## Problem

A YIG sphere of diameter $d=$ 1 mm sits in a copper cavity with resonance frequency $\omega_c/2\pi=$ 10 GHz. Its saturation magnetisation is given by $\mu_0M_s=$ 0.178 T. Assume a g-factor $g_L=$ 2 and a cavity mode volume $V=$ 1.5 cm³, defined by

$$V=\frac{\int|\mathbf B|^2\,d^3r}{|\mathbf B(\mathbf r_0)|^2},$$

where $\mathbf r_0$ is the sphere's position. The static field $B_0$ points along $z$. The cavity field at the sphere is uniform and linearly polarised along $x$. The sphere is saturated and weakly excited. Losses and magnetocrystalline anisotropy are neglected.

(a) Derive the coupling rate $g$ between the cavity photon and the Kittel mode.

(b) Calculate $B_0$ at resonance, $g/2\pi$ and the frequency splitting.

## Solution

### (a) Coupling rate

**Vacuum field.** Write $B_x=B_{\rm zpf}(a+a^\dagger)$, so that $\langle0|B_x^2|0\rangle=B_{\rm zpf}^2$. Half of the zero-point energy $\hbar\omega_c/2$ is magnetic:

$$\frac{B_{\rm zpf}^2V}{2\mu_0}=\frac{\hbar\omega_c}{4}\quad\Rightarrow\quad B_{\rm zpf}=\sqrt{\frac{\mu_0\hbar\omega_c}{2V}}.$$

**Macrospin.** Let $\gamma=g_L\mu_B/\hbar>0$ and let $\mathbf S$ be dimensionless. The moment is $-\gamma\hbar\mathbf S$, so the Zeeman energy is $\gamma\hbar\,\mathbf S\cdot\mathbf B$ and the ground state has $S_z=-S$. For sphere volume $V_m=\pi d^3/6$, saturation gives $S=M_sV_m/(\gamma\hbar)$.

The Holstein–Primakoff transformation is

$$S_z=-S+b^\dagger b,\qquad S_+=b^\dagger\sqrt{2S-b^\dagger b},\qquad S_-=S_+^\dagger.$$

For $\langle b^\dagger b\rangle\ll2S$ it gives $S_x\simeq\tfrac12\sqrt{2S}\,(b+b^\dagger)$. The uniform demagnetising field of the sphere is antiparallel to its magnetisation and exerts no torque, so, with magnetocrystalline anisotropy neglected, the Kittel frequency is $\omega_m=\gamma B_0$.

**Interaction.** The term $\gamma\hbar S_xB_x$ becomes $\hbar g(a+a^\dagger)(b+b^\dagger)$ with

$$g=\frac{\gamma B_{\rm zpf}}{2}\sqrt{2S}.$$

Inserting $B_{\rm zpf}$ and $S$ gives

$$\boxed{g=\tfrac12\sqrt{\omega_c\,\omega_M f}},\qquad \omega_M=\gamma\mu_0M_s,\qquad f=\frac{V_m}{V}.$$

**Splitting.** In the rotating-wave approximation $ab$ and $a^\dagger b^\dagger$ are dropped. At $\omega_m=\omega_c$ the mode frequencies are the eigenvalues of

$$\begin{pmatrix}\omega_c&g\\g&\omega_c\end{pmatrix},$$

namely $\omega_\pm=\omega_c\pm g$. The angular-frequency splitting is $2g$.

### (b) Numbers

- Gyromagnetic ratio: $\gamma/2\pi=$ 28.0 GHz/T
- Resonance field: $B_0=\omega_c/\gamma=$ 0.357 T
- Magnetisation frequency: $\omega_M/2\pi=$ 4.98 GHz
- Sphere volume: $V_m=$ 0.524 mm³
- Filling factor: $f=$ 3.49 × 10⁻⁴

Dividing the boxed formula by $2\pi$:

$g/2\pi$ = ½ √(10 GHz × 4.98 GHz × 3.49 × 10⁻⁴) = **65.9 MHz**

The splitting is $2g/2\pi=$ **132 MHz**.

The static field $B_0$ is swept through resonance in the plot of the two mode frequencies in the rotating-wave approximation, with $\omega_c/2\pi=$ 10 GHz and $g/2\pi=$ 65.9 MHz held fixed. The branches avoid the crossing of the uncoupled cavity and Kittel frequencies. Their separation is smallest at that crossing, where it equals the splitting $2g/2\pi$.

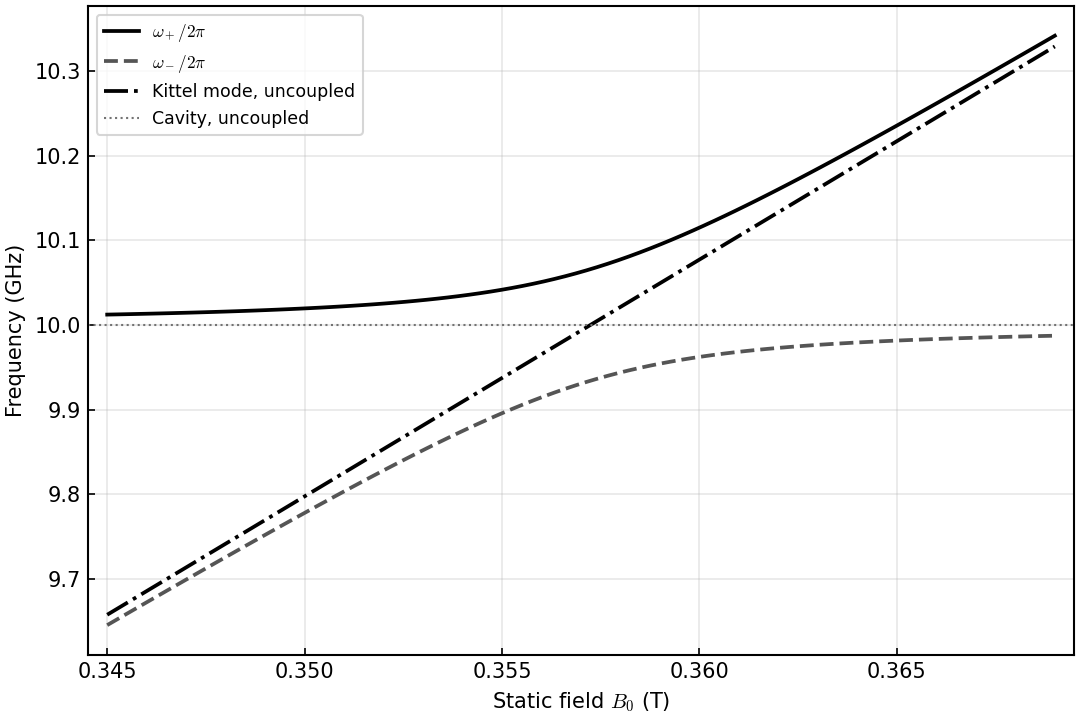

**Check by the microscopic form.** Here $B_{\rm zpf}=$ 1.67 × 10⁻¹² T and $S=$ 4.00 × 10¹⁸. Then $g=\tfrac12\gamma B_{\rm zpf}\sqrt{2S}=$ 4.14 × 10⁸ s⁻¹, which is the same $g/2\pi$ after division by $2\pi$.

**Check of the rotating-wave step.** With the dropped terms restored, $x_a=a+a^\dagger$ and $x_b=b+b^\dagger$ obey

$$\ddot x_a=-\omega_c^2x_a-2g\omega_cx_b,\qquad \ddot x_b=-\omega_c^2x_b-2g\omega_cx_a,$$

so $\omega_\pm=\sqrt{\omega_c^2\pm2g\omega_c}$. For $g/\omega_c=$ 0.00659, this raises the splitting by a fraction 2.2 × 10⁻⁵, which leaves the quoted result unchanged to three figures.